# Where does Thornton's minimum voltage for a sputtering discharge come from?

Thornton's formula gives the lowest voltage at which a sputtering discharge sustains itself as

$$V_{\min}=\frac{W}{\gamma\,\varepsilon_i\,\varepsilon_e}.$$

Here $W$ is the energy cost of an ion pair expressed in volts, $\gamma$ is a secondary electron yield, $\varepsilon_i$ is the fraction of ions collected by the cathode, and $\varepsilon_e$ is the fraction of its energy that an electron spends before it is lost.

How do I derive this, and what should be counted in each factor? Neither the gas pressure nor the magnetic field appears in it, so how do they enter? I would like to end up with a value for an aluminium magnetron target with a clean metal surface in argon.

## Answer

The formula says that each electron released from the cathode is replaced, on average, by one successor. Problems 1 to 3 construct the factors, Problems 4 and 5 assemble them, Problems 6 and 7 bring out the role of pressure and confinement, and Problem 8 treats the aluminium target.

The following premises hold throughout and set the range of validity.

1. The target is the cathode. The plasma is at the anode potential, so the whole discharge voltage $V>0$ drops across a sheath in front of the target. The elementary charge is $e>0$.
2. Electrons and ions cross the sheath without collisions. The energy with which an electron leaves the surface is left out of its budget, and it gains no energy beyond the sheath. It therefore has the energy $eV$ to spend.
3. The gas is uniform and consists of one kind of atom, with number density $n=p/(k_BT)$ at pressure $p$ and temperature $T$. Its ions are singly charged. Sputtered atoms take no part in the ionisation.
4. A fixed fraction $\varepsilon_i$ of the ions reaches the cathode, and the rest are lost elsewhere. Electron emission from the cathode is caused by these ions.
5. The electrons act independently of one another, so the mean number of descendants is proportional to the number of parents.

### Problem 1. The cost of an ion pair

A fast electron makes a sequence of inelastic collisions. Each one is, independently of the others, an ionisation with probability $b$ or an excitation with probability $1-b$. An excitation takes the energy $E_x$. An ionisation takes the ionisation energy $E_I$ plus the kinetic energy $E_s$ of the freed electron, which is too slow to ionise in turn. Elastic collisions take no energy. Find the mean energy $eW$ spent per electron–ion pair.

**Solution.** The probability that $k$ excitations occur before the next ionisation is $b(1-b)^k$. Differentiating the geometric series gives the mean of $k$:

$$\langle k\rangle=\sum_{k=0}^{\infty}k\,b(1-b)^k=\frac{1-b}{b}.$$

Each pair is charged with one ionisation and with the excitations that preceded it, so

$$eW=E_I+E_s+\frac{1-b}{b}\,E_x. \tag{1}$$

Thus $eW$ exceeds the ionisation energy. The quantity $W$ is a voltage, and its value in volts equals the cost of a pair in electronvolts.

### Problem 2. The yield that counts

(a) An ion is neutralised at a metal of work function $\phi$ by an Auger process: one metal electron fills the vacancy in the ion, and a second takes up the energy set free. Take the metal states as filled up to the Fermi level, the vacant level as lying $E_I$ below the vacuum level, and the ion's kinetic energy as taking no part. When can the second electron leave the metal?

(b) In a magnetron, let the magnetic field bend an emitted electron back to the target after a path of length $\ell$. A gas collision of any kind on that path, with total cross-section $\sigma_t$, *releases* the electron into the plasma for good. An electron that returns without a collision is reflected with probability $r<1$ and repeats the excursion; otherwise it is recaptured. Take $\ell$, $\sigma_t$ and $r$ to be independent of $V$. Find the number $\gamma$ of released electrons per incident ion.

**Solution.** (a) Measure energies from the vacuum level. The two electrons start at depths $d_1,d_2\ge0$ below the Fermi level. One ends at $-E_I$ and the other at $E_k$, so energy conservation reads

$$-(\phi+d_1)-(\phi+d_2)=-E_I+E_k.$$

Hence $E_k=E_I-2\phi-d_1-d_2$, whose largest value is $E_I-2\phi$. Emission by this process requires $E_I>2\phi$. For the number $\gamma_0$ of electrons emitted per ion we assume a model law that is linear in this excess energy,

$$\gamma_0=\kappa\,(E_I-2\phi), \tag{2}$$

with an assumed constant $\kappa$ that does not depend on $V$.

(b) The probability of a collision during one excursion is

$$q=1-\exp(-n\sigma_t\ell).$$

To be released on excursion $j+1$, the electron must miss the gas and be reflected $j$ times, and then collide. This has probability $[(1-q)r]^j q$. Summing over $j$ gives the release probability $f$ and the effective yield:

$$f=\frac{q}{1-(1-q)r},\qquad \gamma=f\,\gamma_0. \tag{3}$$

A recaptured electron has made no collision and therefore no ion. The yield that belongs in the voltage formula is consequently the effective yield $\gamma$, which equals the surface yield $\gamma_0$ when no electron is turned back.

### Problem 3. The energy spent before loss

A released electron starts with the energy $eV$. Spread the losses of Problem 1 evenly along its path: it makes $n\sigma_i$ pairs per unit length, with a constant ionisation cross-section $\sigma_i$, and pays $eW$ for each until its energy is zero. In each path element $ds$ it also has the probability $ds/\Lambda$ of being lost to the anode or a wall. The mean path $\Lambda$ before loss is taken to be independent of energy and is the model's measure of magnetic confinement.

Find the mean number $N$ of pairs per released electron and the mean fraction $\varepsilon_e$ of its energy that is spent in the gas.

**Solution.** The electron loses the energy $eWn\sigma_i$ per unit length, so its energy lasts for the path

$$s_0=\frac{V}{Wn\sigma_i}.$$

It is still confined after a path $s$ with probability $\exp(-s/\Lambda)$. Weighting the pair production with this probability gives

$$N=\int_0^{s_0}n\sigma_i\exp(-s/\Lambda)\,ds=N_\infty\,[1-\exp(-x)], \tag{4}$$

where

$$N_\infty=n\sigma_i\Lambda,\qquad x=\frac{s_0}{\Lambda}=\frac{V}{WN_\infty}.$$

So $N$ rises strictly with $V$ and approaches $N_\infty$, the number of pairs that an electron with unlimited energy would make before being lost.

The mean energy spent in the gas is $eWN$ out of $eV$. The definition of $\varepsilon_e$ is therefore equivalent to

$$N=\frac{\varepsilon_e V}{W}, \tag{5}$$

and inserting (4) gives

$$\varepsilon_e=\frac{1-\exp(-x)}{x}=\int_0^1\exp(-xu)\,du. \tag{6}$$

The integral form shows that $\varepsilon_e$ tends to 1 as $x\to0$ and falls as $x$ grows. At a higher voltage the electron needs a longer path to spend its energy and is more likely to be lost first.

The energy balance closes. An electron lost at $s<s_0$ carries off the fraction $1-s/s_0$ of its energy, and the mean of this fraction is

$$\int_0^{s_0}\left(1-\frac{s}{s_0}\right)\exp(-s/\Lambda)\,\frac{ds}{\Lambda}=1-\varepsilon_e.$$

### Problem 4. Closing the loop

Start with $G_0$ released electrons. Call the electrons released by their ions the first generation, and so on. Find the mean size $G_j$ of generation $j$ and the lowest voltage at which the mean size does not decay.

**Solution.** One released electron makes $N$ ions. Of these, $\varepsilon_iN$ reach the cathode, and each releases $\gamma$ electrons on average. By premise 5 the mean number of successors per electron is the product, which with (5) is

$$M=\gamma\,\varepsilon_i N=\frac{\gamma\,\varepsilon_i\,\varepsilon_e V}{W}. \tag{7}$$

Then $G_{j+1}=MG_j$, so $G_j=G_0M^j$. There are three cases.

- For $M<1$ the generations shrink. The total number of electrons ever released has the finite mean $G_0/(1-M)$, so a steady current needs an outside source.
- For $M=1$ each generation replaces the previous one.
- For $M>1$ the generations grow.

The discharge is self-sustained when $M\ge1$. Since $N$ rises strictly with $V$ while $\gamma$ and $\varepsilon_i$ do not depend on it, there is at most one voltage with $M=1$, and it is the lowest self-sustaining voltage. Setting $M=1$ in (7) gives **Thornton's minimum voltage**

$$\boxed{V_{\min}=\frac{W}{\gamma\,\varepsilon_i\,\varepsilon_e}} \tag{8}$$

with $\varepsilon_e$ evaluated at $V=V_{\min}$.

Each factor has a place in the count. One successor requires $1/\gamma$ ions at the cathode, and hence $1/(\gamma\varepsilon_i)$ ions made in the gas. These cost the energy $eW/(\gamma\varepsilon_i)$, which must be covered by the part $\varepsilon_e eV$ that the electron spends.

The step from (5) to (8) uses the definitions of the four factors, the rise of $N$ with $V$, and the independence of $\gamma$ and $\varepsilon_i$ from $V$. Because $f$, $\varepsilon_i$ and $\varepsilon_e$ are each at most 1, equation (8) gives the bound $V_{\min}\ge W/\gamma_0$, which no improvement of the confinement can lower.

### Problem 5. The same result from the power

A steady discharge carries the current $I$. Derive (8) from its power balance, and find how the power $IV$ is divided.

**Solution.** Let $I_i$ be the ion current at the cathode. Recaptured electrons carry no net current, so the electron current there is $\gamma I_i$ and $I=(1+\gamma)I_i$.

The sheath gives the released electrons the power $\gamma I_iV$, of which $\varepsilon_e\gamma I_iV$ is spent in the gas. To supply the cathode, the gas must produce $I_i/(e\varepsilon_i)$ pairs per unit time at a cost of $eW$ each. Equating supply and demand,

$$\varepsilon_e\,\gamma\,I_iV=\frac{I_iW}{\varepsilon_i}.$$

The current cancels, and (8) follows.

The ions, which fall through the same voltage, receive the power $I_iV$. The shares of $IV$ that go to ion bombardment of the target, to inelastic collisions in the gas, and to the anode and walls with the lost electrons are therefore

$$\eta_{\rm ion}=\frac{1}{1+\gamma},\qquad \eta_{\rm gas}=\frac{\varepsilon_e\gamma}{1+\gamma},\qquad \eta_{\rm lost}=\frac{(1-\varepsilon_e)\gamma}{1+\gamma}. \tag{9}$$

They add up to 1.

### Problem 6. Solving for the voltage

Equation (8) is implicit, because $\varepsilon_e$ depends on $V$. Solve it for the model of Problem 3, and find the condition for a solution to exist.

**Solution.** Define

$$V_0=\frac{W}{\gamma\varepsilon_i},\qquad y=\frac{1}{\gamma\varepsilon_iN_\infty}. \tag{10}$$

Here $V_0$ is the threshold for electrons that are never lost, and $y$ is the number of pairs needed per electron divided by the number available at unlimited energy. With (4), equation (7) becomes

$$M=\frac{1-\exp(-x)}{y}.$$

The numerator is less than 1 at every finite voltage. A threshold therefore exists if and only if $y<1$, that is,

$$\gamma\,\varepsilon_i\,n\,\sigma_i\,\Lambda>1. \tag{11}$$

When (11) fails, the electrons are lost before they have made enough ions, however much energy they are given.

When (11) holds, $M=1$ is reached at $x_*=-\ln(1-y)$. Using $V=WN_\infty x$ and $WN_\infty=V_0/y$, we obtain

$$V_{\min}=V_0\,\frac{-\ln(1-y)}{y},\qquad \varepsilon_e=\frac{y}{-\ln(1-y)}. \tag{12}$$

The expansion

$$\frac{V_{\min}}{V_0}=1+\frac{y}{2}+\frac{y^2}{3}+\dots$$

has positive coefficients, so the ratio rises with $y$. It starts from 1 for perfect confinement and diverges as $y\to1$.

### Problem 7. Pressure, field and surface

(a) How does $V_{\min}$ change with pressure when the other parameters are fixed? Where does the magnetic field enter?

(b) How does $V_{\min}$ respond to a small change in the yield, and hence in the work function?

**Solution.** (a) Raising the pressure raises $n$, and with it $N_\infty$ and $q$. From (3),

$$\frac{df}{dq}=\frac{1-r}{[1-(1-q)r]^2}>0,$$

so $\gamma$ rises too. Both $V_0$ and $y$ then fall, and by (12) $V_{\min}$ falls. As $n$ grows without limit, $f\to1$ and $y\to0$, so the model's threshold approaches $W/(\gamma_0\varepsilon_i)$ from above.

The left side of (11) rises steadily from zero with pressure. There is thus a single critical pressure $p_c$ at which it equals 1. The threshold diverges as $p$ falls to $p_c$, and below $p_c$ there is none.

The magnetic field enters through the two lengths. Lengthening the confined path $\Lambda$ reduces $y$ and lowers the voltage. Shortening the return path $\ell$ increases recapture, reduces $\gamma$ and raises the voltage.

(b) Write (12) as $V_{\min}=-WN_\infty\ln(1-y)$ and use $dy/d\ln\gamma=-y$. Then

$$\frac{\partial\ln V_{\min}}{\partial\ln\gamma}=-\frac{y}{(1-y)\,x_*}=-\frac{\exp(x_*)-1}{x_*}.$$

The magnitude exceeds 1, the value that (8) would give with a constant $\varepsilon_e$. A smaller yield calls for a higher voltage, and at that voltage the electron spends a smaller fraction of its energy.

From (2), $\partial\ln\gamma/\partial\phi=-2/(E_I-2\phi)$, so

$$\frac{\partial V_{\min}}{\partial\phi}=\frac{2V_{\min}}{E_I-2\phi}\,\frac{\exp(x_*)-1}{x_*}>0. \tag{13}$$

### Problem 8. A clean aluminium target in argon

Represent the clean target by an Al(100) surface, with the compiled work function $\phi$ = 4.31 eV (Tran 2019). The gas is at 1 Pa and 300 K. The argon is represented by a model gas and the magnetron by a model trap. All the parameters in the table are assumed, so the results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Ionisation energy | $E_I$ | 16 eV |
| Excitation energy | $E_x$ | 12 eV |
| Energy of the freed electron | $E_s$ | 2 eV |
| Ionising share of inelastic collisions | $b$ | 0.5 |
| Ionisation cross-section | $\sigma_i$ | 3 Å² |
| Total cross-section | $\sigma_t$ | 10 Å² |
| Yield constant | $\kappa$ | 0.015 eV⁻¹ |
| Reflection probability | $r$ | 0.5 |
| Return path | $\ell$ | 4 cm |
| Mean path before loss | $\Lambda$ | 10 m |
| Ion collection fraction | $\varepsilon_i$ | 0.9 |

(a) Find the minimum voltage.

(b) Find $M$ at 350 V and at 500 V, and the division of the power at threshold.

(c) Find the dependence on pressure.

(d) Remove the magnetic field, so that $f=1$ and the mean path before loss drops to an assumed 5 cm, with $\varepsilon_i$ unchanged. Can this diode sustain itself at 1 Pa?

(e) With the field restored, find the effect of raising the work function by 0.1 eV.

**Solution.** (a) Equation (1) gives $W$ = 30 V. The Auger excess energy is $E_I-2\phi$ = 7.38 eV. It is positive, so emission is allowed, and (2) gives $\gamma_0$ = 0.111.

The gas density is $n$ = 2.41 × 10²⁰ m⁻³. The collision probability per excursion is then $q$ = 0.619, and (3) gives $f$ = 0.765 and $\gamma$ = 0.0847.

Each released electron must make $1/(\gamma\varepsilon_i)$ = 13.1 ions, while the confinement allows up to $N_\infty$ = 72.4. Their ratio is $y$ = 0.181, which is below 1, so condition (11) is met.

From (10) and (12), $V_0$ = 394 V and $\varepsilon_e$ = 0.906. Thornton's formula (8) gives

**$V_{\min}$ = 434 V.**

The bound $W/\gamma_0$ is 271 V. Recapture raises it to 354 V, incomplete ion collection raises that to $V_0$, and the loss of electrons with unspent energy supplies the last step to $V_{\min}$.

(b) At 350 V, equations (4) and (7) give $M$ = 0.821. The chain dies out after a mean total of 5.59 released electrons per starting electron, the starting one included. At 500 V they give $M$ = 1.13, and the generations grow.

At threshold, (9) assigns 92.2 % of the power to ion bombardment of the target, 7.1 % to inelastic collisions in the gas and 0.7 % to the lost electrons.

(c) Repeating part (a) at other pressures gives:

| $p$ (Pa) | $f$ | $y$ | $\varepsilon_e$ | $V_{\min}$ (V) |
|---|---|---|---|---|
| 0.5 | 0.554 | 0.500 | 0.721 | 754 |
| 1 | 0.765 | 0.181 | 0.906 | 434 |
| 2 | 0.922 | 0.0752 | 0.962 | 340 |
| 4 | 0.989 | 0.0350 | 0.982 | 310 |

The threshold falls towards $W/(\gamma_0\varepsilon_i)$ = 301 V as the pressure rises. Solving $y=1$ numerically gives the critical pressure $p_c$ = 0.326 Pa.

The minimum voltage $V_{\min}$ is plotted against pressure for the aluminium target at 300 K with the assumed parameters unchanged, together with the threshold $V_0$ for electrons that are never lost. The gap between the limit of 301 V and $V_0$ is due to recapture at the target, and the gap between $V_0$ and $V_{\min}$ to electrons lost with unspent energy. Both gaps close at high pressure, while at low pressure the second widens rapidly as $p$ falls towards $p_c$.

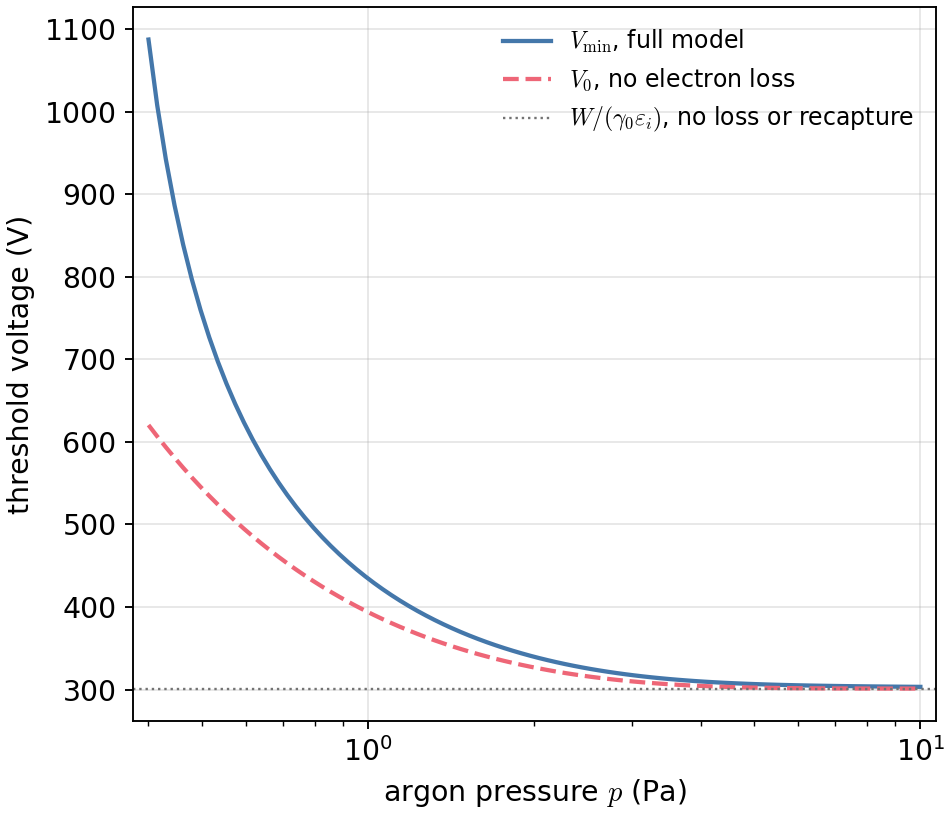

(d) Without the field, $N_\infty$ = 0.362, and the left side of (11) is 0.0361. This is below 1, so no voltage sustains the model diode at this pressure. Even without recapture, (11) requires a mean path longer than $1/(\gamma_0\varepsilon_in\sigma_i)$ = 1.39 m. The assumed magnetron path exceeds this length and the diode path falls short of it.

(e) At 1 Pa the threshold lies at $x_*$ = 0.200, so $\partial\ln V_{\min}/\partial\ln\gamma$ has the magnitude 1.11. By (13), a rise of 0.1 eV above the work function of clean Al(100) raises the model's minimum voltage of 434 V by 13.0 V, to first order.